# Orbital mixing and level splitting in H$_4$

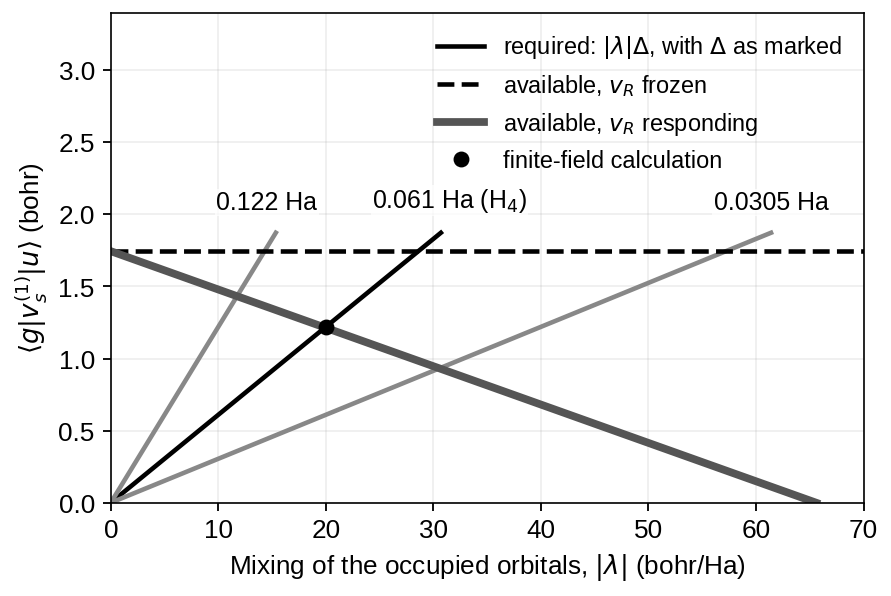

## Exercise

Two H$_2$ units in line form H$_4$, with bonds of 2 bohr and a distance of 3 bohr between the units. In an exchange-only Kohn-Sham calculation with the Krieger-Li-Iafrate (KLI) potential, an electric field along the chain mixes the two occupied orbitals, $g$ (even) and $u$ (odd). The amount of mixing per unit field is $\lambda$. First-order perturbation theory requires

$$|\lambda|\,\Delta=\langle g|v_s^{(1)}|u\rangle ,\qquad \Delta=\varepsilon_u-\varepsilon_g ,$$

where $v_s^{(1)}$ is the change of the Kohn-Sham potential per unit field. The left side gives the lines through the origin. The right side is what the potential makes available, drawn once with the response part $v_R$ of the exchange potential frozen and once with it responding to the mixing.

Only the line marked H$_4$ has a calculated splitting. The two grey lines change $\Delta$ alone and keep everything else at its H$_4$ value.

**1.** Use the thick line to find $|\lambda|$ as a function of $\Delta$, with numerical constants and their units. Test the result on the dot, which comes from a separate calculation in a small finite field.

**2.** For a crossing on the thick line, let $h$ be its height divided by the height of the dashed line. Show that $h$ alone gives

- the ratio of the mixing with $v_R$ responding to the mixing with $v_R$ frozen;
- the local exponent $p$ in $|\lambda|\propto\Delta^{-p}$.

Find $h$ for H$_4$.

**3.** Take a new case, $\Delta=0.015$ Ha, with everything else unchanged. Find the mixing with $v_R$ responding and with $v_R$ frozen. By what factor does each grow if $\Delta$ is then halved once more?

**4.** At which splitting does the response of $v_R$ cut the mixing to half its frozen value? Find the place on the figure before calculating.

## Solution

**1.** The thick line is straight, so its two ends determine it. It starts at $D\approx1.75$ bohr and reaches zero at about 66 bohr/Ha. Its downward slope is an energy:

$$s\approx\frac{1.75\ \text{bohr}}{66\ \text{bohr/Ha}}=0.0265\ \text{Ha}.$$

Setting required equal to available, $|\lambda|\Delta=D-s|\lambda|$, gives

$$|\lambda|=\frac{D}{\Delta+s}\approx\frac{1.75\ \text{bohr}}{\Delta+0.0265\ \text{Ha}} .$$

For $\Delta=0.061$ Ha this is $1.75/0.0875=20.0$ bohr/Ha, where the dot lies.

The slope has a physical source. In KLI, the mixing builds a step into $v_R$ between the two units, high on the side to which the electrons are driven. The step is proportional to $|\lambda|$ and to $w$, the amount by which the splitting of the Fock-operator averages exceeds $\Delta$. Its matrix element gives $s=2Iw$, where $I$ is an overlap integral that tends to $\tfrac12$ for non-overlapping units. In that limit $\Delta+s$ is exactly the Fock splitting. H$_4$ comes close: $\Delta+s$ is 0.0875 Ha, and the Fock splitting is 0.0903 Ha. The Kohn-Sham orbitals therefore mix almost as if the larger Fock interval separated them.

**2.** A crossing on the thick line has height $|\lambda|\Delta$. The same sloping line, continued if necessary, meets the dashed line at height $D=|\lambda_{\rm frozen}|\Delta$. The common factor $\Delta$ cancels in the ratio:

$$h=\frac{|\lambda|}{|\lambda_{\rm frozen}|}=\frac{\Delta}{\Delta+s}.$$

Differentiating the law from part 1 gives

$$p=-\frac{d\ln|\lambda|}{d\ln\Delta}=\frac{\Delta}{\Delta+s}=h .$$

One height thus answers both questions. A crossing close to the dashed line belongs to a system that nearly follows $1/\Delta$; a low crossing belongs to one that hardly notices a further change of $\Delta$.

For H$_4$, $h\approx1.22/1.75=0.70$. The response removes 30 % of the mixing, and a splitting smaller by 1 % raises the mixing by 0.7 %. For the steepest line the formula predicts $h=0.122/0.1485=0.82$, which can be checked against the height of its crossing.

**3.** With $v_R$ responding,

$$|\lambda|\approx\frac{1.75}{0.015+0.0265}=42\ \text{bohr/Ha}.$$

A ruler gives the same answer: the line from the origin through $(60,\ 0.90)$ has the slope 0.015 Ha and cuts the thick line near 42. With $v_R$ frozen the mixing is $1.75/0.015\approx117$ bohr/Ha, far beyond the right edge of the figure.

At $\Delta=0.0075$ Ha the responding value becomes $1.75/0.034\approx51$ bohr/Ha, a growth by a factor of only 1.2. The frozen value doubles.

**4.** Half the mixing means $h=\tfrac12$, so the crossing must lie halfway up to the dashed line. The thick line passes that height near 33 bohr/Ha, and the line from the origin to this point is slightly flatter than the flattest one drawn. Its slope is $0.875/33\approx0.0265$ Ha, equal to $s$, as $\Delta/(\Delta+s)=\tfrac12$ requires.

This energy separates two regimes. For $\Delta\gg s$ the splitting controls the mixing; for $\Delta\ll s$ the response does, and $|\lambda|$ approaches $D/s$, the point where the thick line meets the horizontal axis. The scaling holds for a change of $\Delta$ at fixed $D$ and $s$. Pulling the two units apart changes all three, and at large separation the KLI expression linear in $\lambda$ no longer applies.